Yes, you can get the zero-width energy from a single smeared run, and the same output helps you decide whether the width was too large. You need the free energy $F = E - \sigma S$ and the entropy term $\sigma S$, where $E$ is the internal energy, $\sigma$ the smearing width and $S$ the dimensionless entropy. Here is how it works for a model metal, a tight-binding ladder of dimers with two rung lengths, on a dense k-mesh and with the levels held fixed while $\sigma$ varies.

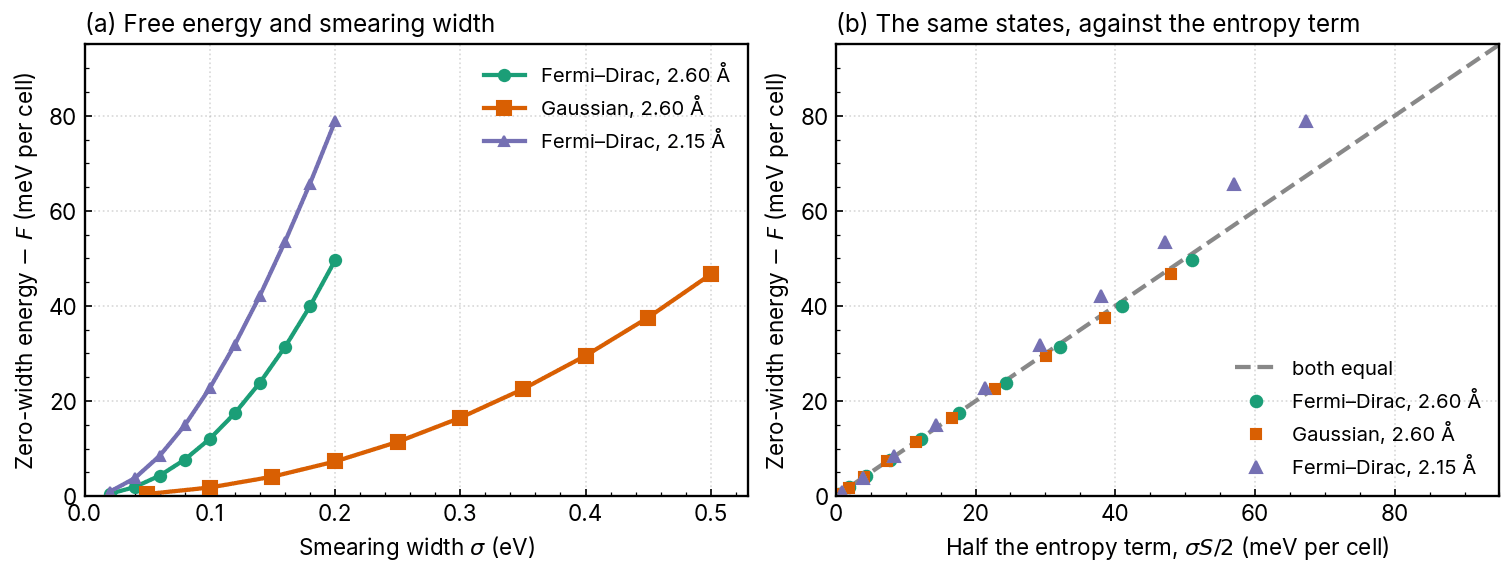

**1. How much is missing from $F$?** Start with the two 2.60 Å curves in (a). At $\sigma = 0.2$ eV, the teal one reads about 50 meV and the orange one about 7. The metal is the same and so is $\sigma$, yet the shift differs by a factor of seven. A width copied from a Fermi–Dirac run into a Gaussian one therefore means something else.

**2. What replaces $\sigma$ as the measure?** In (b), the circles and squares fall on nearly one line. The reason is $dF/d\sigma = -S$: the missing energy is the area under $S(\sigma)$ from zero to your width. If $S$ grows in proportion to $\sigma$, that area is a triangle, $\sigma S/2$. So your estimate is

$$E_0 = F + \tfrac{1}{2}\sigma S,$$

and the dashed line marks where it is exact.

**3. When does it fail?** Follow the triangles up (b) until they leave the line. They leave it upwards, so the true area is larger than the triangle: $S(\sigma)$ bulges above a straight line. At 2.15 Å the Fermi level lies only about 0.14 eV above the bottom of the upper band, where a one-dimensional density of states has a sharp peak. At 2.60 Å that distance is about 0.83 eV. Smearing by 0.2 eV reaches well past the nearer edge, and the density of states no longer looks constant.

**4. Can you tell without knowing the zero-width energy?** Use the horizontal axis alone. If $S \propto \sigma$, doubling the width must quadruple $\sigma S$. The last Fermi–Dirac point in each set is $\sigma = 0.2$ eV, and the fifth from the bottom is 0.1 eV. For the circles, the step is from about 12 to 51 meV, a factor a little above 4. For the triangles, it is from about 21 to 67, only 3.2. That is your warning, and it costs one extra run.

**5. The decision.** Suppose you want the energy difference between the two rung lengths at 0.2 eV. Read how far the top triangle sits above the dashed line, then add the small amount by which the top circle sits below it. The errors have opposite signs, so they add up in the difference. If that sum is more than you can tolerate, halve the width, and check that the k-mesh is still dense enough for it.